# Appendix: Charge-based approximation for the symmetric double-gate film and its error bound

In an undoped film between two identical gates, the surface electron density and the gate charge are linked through an auxiliary angle $\beta$. Replacing one factor $\beta^2$ by $\beta\tan\beta$ removes the angle and leaves a relation that is quadratic in the charge:

$$
n_i\,e^{q(\psi_s-V)/kT}\simeq\frac{Q_g^2}{2\varepsilon kT}+\frac{2Q_g}{qt}.
$$

At given charge, this relation overestimates the gate voltage by at most 0.151 $kT/q$. Both the relation and the bound are derived below.

## 1. Premises and conventions

The film has thickness $t$ and uniform permittivity $\varepsilon$. It occupies $-t/2\le x\le t/2$, with an identical gate stack on each side and the same voltage on both gates. The premises are:

1. The channel is long, so that at each position along it the potential $\psi$ obeys the one-dimensional Poisson equation in $x$.
2. The space charge consists of electrons alone. Dopants, holes and fixed or trapped charges are left out.
3. The electrons follow classical Boltzmann statistics, $n=n_i\,e^{q(\psi-V)/kT}$. The quasi-Fermi potential $V$ does not depend on $x$.

Here $q>0$ is the elementary charge and $n_i$ the intrinsic density. The potential is referred to the level at which $n=n_i$ for $V=0$. The subscripts $0$ and $s$ denote the midplane $x=0$ and the surface $x=t/2$. The charge $Q_g>0$ is the charge per unit area on **each** gate, so the film carries $-2Q_g$ per unit area. Logarithms are natural.

## 2. Solution of the Poisson equation

With $u=q(\psi-V)/kT$ and $L^2=\varepsilon kT/(q^2n_i)$, the Poisson equation $\psi''=qn/\varepsilon$ becomes

$$
u''=\frac{e^{u}}{L^2}.
$$

By symmetry $u'(0)=0$. Multiplying by $u'$ and integrating from the midplane gives

$$
\tfrac12(u')^2=\frac{e^{u}-e^{u_0}}{L^2}.
$$

Since $u''>0$, the slope $u'$ is positive for $x>0$, and the positive root applies there:

$$
u'=\frac{\sqrt2}{L}\sqrt{e^{u}-e^{u_0}}.
$$

For $x\ge0$ we have $u\ge u_0$, so an angle $\theta\in[0,\pi/2)$ can be defined by $\cos\theta=e^{(u_0-u)/2}$. Then

$$
u=u_0-2\ln\cos\theta,\qquad u'=2\tan\theta\;\theta',\qquad \sqrt{e^{u}-e^{u_0}}=e^{u_0/2}\tan\theta .
$$

Inserting these expressions and dividing by $\tan\theta$, which is positive for $x>0$, leaves a constant slope:

$$
\theta'=\frac{e^{u_0/2}}{\sqrt2\,L}.
$$

Because $\theta(0)=0$, the angle grows linearly. Let $\beta=\theta(t/2)$ be its surface value, with $0<\beta<\pi/2$. Then $\theta=2\beta x/t$, and

$$
n(x)=\frac{n_0}{\cos^2(2\beta x/t)},\qquad
\beta^2=\frac{t^2e^{u_0}}{8L^2}=\frac{q^2t^2n_0}{8\varepsilon kT}.
$$

The even symmetry of $n$ extends this profile to $x<0$.

## 3. Densities and gate charge

It is convenient to introduce the density scale

$$
N_t=\frac{8\varepsilon kT}{q^2t^2}.
$$

The midplane and surface densities are then

$$
n_0=N_t\beta^2,\qquad n_s=n_i\,e^{q(\psi_s-V)/kT}=\frac{N_t\beta^2}{\cos^2\beta}.
$$

Without interface charge, Gauss's law equates the gate charge to the displacement entering the film:

$$
Q_g=\varepsilon\,\psi'(t/2)=\varepsilon\frac{kT}{q}\,u'(t/2)=\frac{4\varepsilon kT}{qt}\,\beta\tan\beta .
$$

The function $\beta\tan\beta$ rises strictly from $0$ to $\infty$ on $(0,\pi/2)$, so each charge $Q_g>0$ belongs to one angle $\beta$.

Two combinations of the charge are needed. The first is

$$
\frac{Q_g^2}{2\varepsilon kT}=\frac{8\varepsilon kT}{q^2t^2}\,\beta^2\tan^2\beta=N_t\beta^2\tan^2\beta .
$$

The second is the mean electron density $\bar n$, the sheet density $2Q_g/q$ divided by the thickness:

$$
\bar n=\frac{2Q_g}{qt}=N_t\,\beta\tan\beta .
$$

## 4. The charge-based approximation

Since $1/\cos^2\beta=1+\tan^2\beta$, the surface density splits into two parts:

$$
n_s=N_t\beta^2\tan^2\beta+N_t\beta^2=\frac{Q_g^2}{2\varepsilon kT}+n_0 .
$$

This relation follows from the premises without further approximation. Its first term contains the charge explicitly, while the second still requires $\beta$. Replacing $\beta^2$ by $\beta\tan\beta$ in the second term replaces the midplane density $n_0$ by the mean density $\bar n$. The result, denoted $n_s^{a}$, is

$$
\boxed{\,n_s^{a}=\frac{Q_g^2}{2\varepsilon kT}+\frac{2Q_g}{qt}\,}
$$

Setting $n_i e^{q(\psi_s-V)/kT}$ equal to $n_s^{a}$ gives the charge-based approximation stated at the outset. Because $\tan\beta>\beta$ on $(0,\pi/2)$, the mean density exceeds the midplane density, and therefore $n_s^{a}>n_s$ at every charge.

## 5. The ratio and its maximum

At equal $Q_g$, and hence equal $\beta$, the ratio of the approximate to the original surface density is

$$
r=\frac{n_s^{a}}{n_s}=\frac{\beta^2\tan^2\beta+\beta\tan\beta}{\beta^2/\cos^2\beta}
=\sin^2\beta+\frac{\sin2\beta}{2\beta}.
$$

To locate its maximum, set $y=2\beta$, so that $0<y<\pi$ and

$$
r=\frac{1-\cos y}{2}+\frac{\sin y}{y}.
$$

Both ends of the interval give $r\to1$. The derivative is

$$
\frac{dr}{dy}=\frac{\sin y}{2}+\frac{\cos y}{y}-\frac{\sin y}{y^2}
=\sin y\left[\frac12-S(y)\right],\qquad S(y)=\frac{1-y\cot y}{y^2}.
$$

The partial-fraction expansion of the cotangent turns $S$ into a sum of positive terms:

$$
S(y)=\sum_{m=1}^{\infty}\frac{2}{m^2\pi^2-y^2}.
$$

Each term increases strictly on $(0,\pi)$, and so does $S$. As $y\to0$, the sum tends to $(2/\pi^2)(\pi^2/6)=1/3$. As $y\to\pi$, the term $m=1$ diverges. Hence $S$ passes through $1/2$ exactly once. Since $\sin y>0$, the ratio rises from $1$ up to that point and falls back to $1$ beyond it. The stationary point is therefore the global maximum, and it satisfies

$$
1-y\cot y=\frac{y^2}{2}.
$$

The numerical root is $y_m=$ 2.082, or $\beta_m=$ 1.041. The corresponding ratio is $r_m=$ 1.164. Thus

$$
1<r\le r_m\qquad\text{for all }Q_g>0 .
$$

Neither $\beta_m$ nor $r_m$ depends on thickness, permittivity, temperature or intrinsic density.

## 6. Error in gate voltage at given charge

Let $C_{ox}$ be the insulator capacitance per unit area of one gate, and let $V_0$ be a constant containing the work-function difference and the potential reference. The voltage balance is

$$
V_G=V_0+\psi_s+\frac{Q_g}{C_{ox}},\qquad \psi_s=V+\frac{kT}{q}\ln\frac{n_s}{n_i}.
$$

At fixed $Q_g$ and $V$, the approximation changes $n_s$ alone. The resulting gate-voltage error $\delta$, approximate minus original, is

$$
\delta=\frac{kT}{q}\ln\frac{n_s^{a}}{n_s}=\frac{kT}{q}\ln r,
\qquad
0<\delta\le\frac{kT}{q}\ln r_m .
$$

The numerical factor is $\ln r_m=$ 0.1514. Neither the insulator capacitance nor $n_i$ enters the bound.

The behaviour at small and large charge follows from the scaled charge $z=\beta\tan\beta=qtQ_g/(4\varepsilon kT)$ and from

$$
r-1=\cos\beta\left(\frac{\sin\beta}{\beta}-\cos\beta\right).
$$

For $\beta\to0$, expansion gives $r-1\to\beta^2/3$ and $z\to\beta^2$ to leading order. For $\beta\to\pi/2$, the product $z(r-1)=\sin\beta\,(\sin\beta-\beta\cos\beta)$ tends to $1$. Since $\ln r$ approaches $r-1$ when $r\to1$, the leading terms are

$$
\delta\simeq\frac{kT}{q}\,\frac{z}{3}\quad(z\to0),\qquad
\delta\simeq\frac{kT}{q}\,\frac1z\quad(z\to\infty).
$$

The voltage error therefore vanishes in both limits.

The limiting forms of $\delta$ at small and large charge are compared with the full error $\ln r$, in units of $kT/q$, in the plot against the scaled charge $z$, with $Q_g$ and $V$ the same in both relations. The error follows $z/3$ at small charge and $1/z$ at large charge. Between these regimes it stays well below both leading terms and touches the bound $\ln r_m=$ 0.151 at $z=$ 1.78.

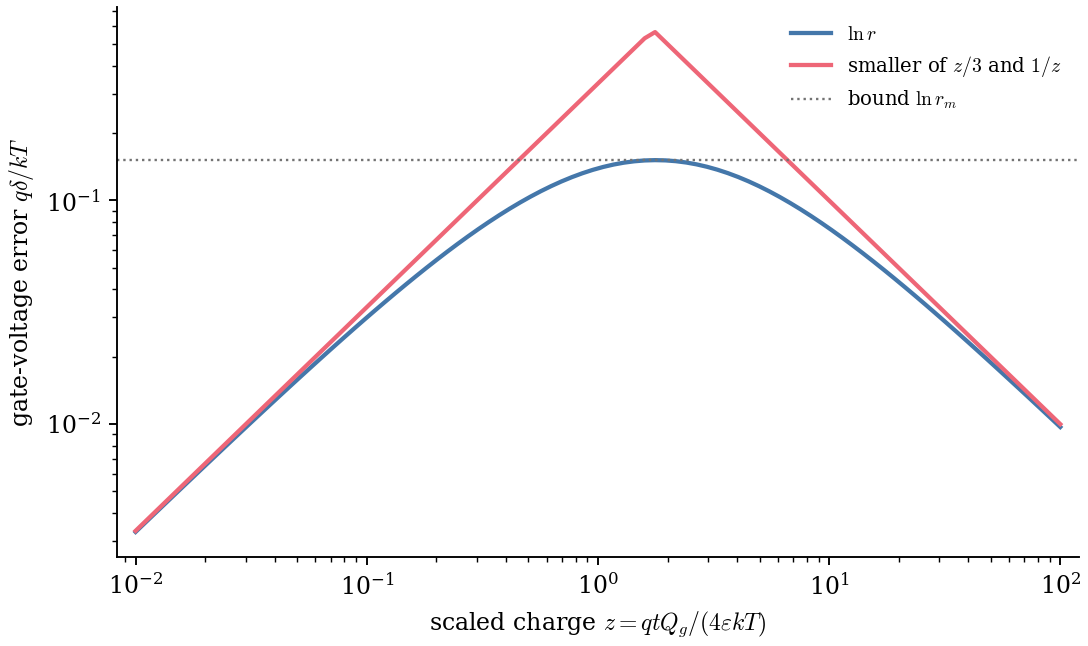

## 7. Error in charge at given gate voltage

The voltage bound also limits the charge error. Let $Q_e$ and $Q_a$ be the charges per gate that the original and the approximate relation give at the same $V_G$ and $V$. Logarithmic differentiation of the expressions in Section 3 yields

$$
\frac{d\ln n_s}{d\beta}=\frac2\beta+2\tan\beta,\qquad
\frac{d\ln Q_g}{d\beta}=\frac1\beta+\frac{2}{\sin2\beta}.
$$

Their difference is

$$
\frac{d\ln n_s}{d\beta}-\frac{d\ln Q_g}{d\beta}=\frac1\beta-2\cot2\beta=2y\,S(y)>0 .
$$

Since $\ln Q_g$ increases with $\beta$, it follows that $d\ln n_s/d\ln Q_g>1$. The term $Q_g/C_{ox}$ also increases with charge, so the original relation $V_G(Q_g)$ satisfies

$$
\frac{dV_G}{d\ln Q_g}>\frac{kT}{q}.
$$

Equality of the two gate voltages means $V_G(Q_e)=V_G(Q_a)+\delta(Q_a)$. As $\delta>0$, this requires $Q_a<Q_e$. Integrating the slope inequality from $Q_a$ to $Q_e$ gives

$$
\frac{kT}{q}\ln\frac{Q_e}{Q_a}<\delta(Q_a)\le\frac{kT}{q}\ln r_m,
\qquad\text{hence}\qquad \frac{Q_e}{r_m}<Q_a<Q_e .
$$

The approximate charge is too small by a fraction less than $1-1/r_m$, which equals 14.1 percent.

## 8. Numerical illustration: a germanium film

Consider a Ge film of thickness 15 nm at 300 K that satisfies the premises of Section 1. Its permittivity is $\varepsilon=\varepsilon_r\varepsilon_0$, with the compiled static dielectric constant $\varepsilon_r=$ 16.2 (300 K, Ioffe Institute). The charge is chosen at the maximum of $r$, so that the voltage error reaches its bound.

The thermal voltage is $kT/q=$ 25.9 mV, and the density scale is $N_t=$ 8.23 × 10¹⁷ cm$^{-3}$. With $\beta=\beta_m$, the formula for the gate charge gives

$$
\frac{Q_g}{q}=\frac{4\varepsilon kT}{q^2t}\,\beta_m\tan\beta_m ,
$$

which is 1.10 × 10¹² cm$^{-2}$ per gate. The densities in the film are as follows.

| Quantity | Value (cm$^{-3}$) |
|---|---|
| Midplane density $n_0$ | 8.91 × 10¹⁷ |
| Mean density $\bar n=2Q_g/(qt)$ | 1.46 × 10¹⁸ |
| Quadratic term $Q_g^2/(2\varepsilon kT)$ | 2.60 × 10¹⁸ |
| Original surface density $n_s=Q_g^2/(2\varepsilon kT)+n_0$ | 3.49 × 10¹⁸ |
| Approximate surface density $n_s^{a}=Q_g^2/(2\varepsilon kT)+\bar n$ | 4.06 × 10¹⁸ |

The ratio of the last two entries is 1.164, equal to $r_m$. The corresponding gate-voltage error is

$$
\delta=\frac{kT}{q}\ln\frac{n_s^{a}}{n_s},
$$

or 3.92 mV. Under the stated premises, this is the largest gate-voltage error of the charge-based approximation for this film at any gate charge.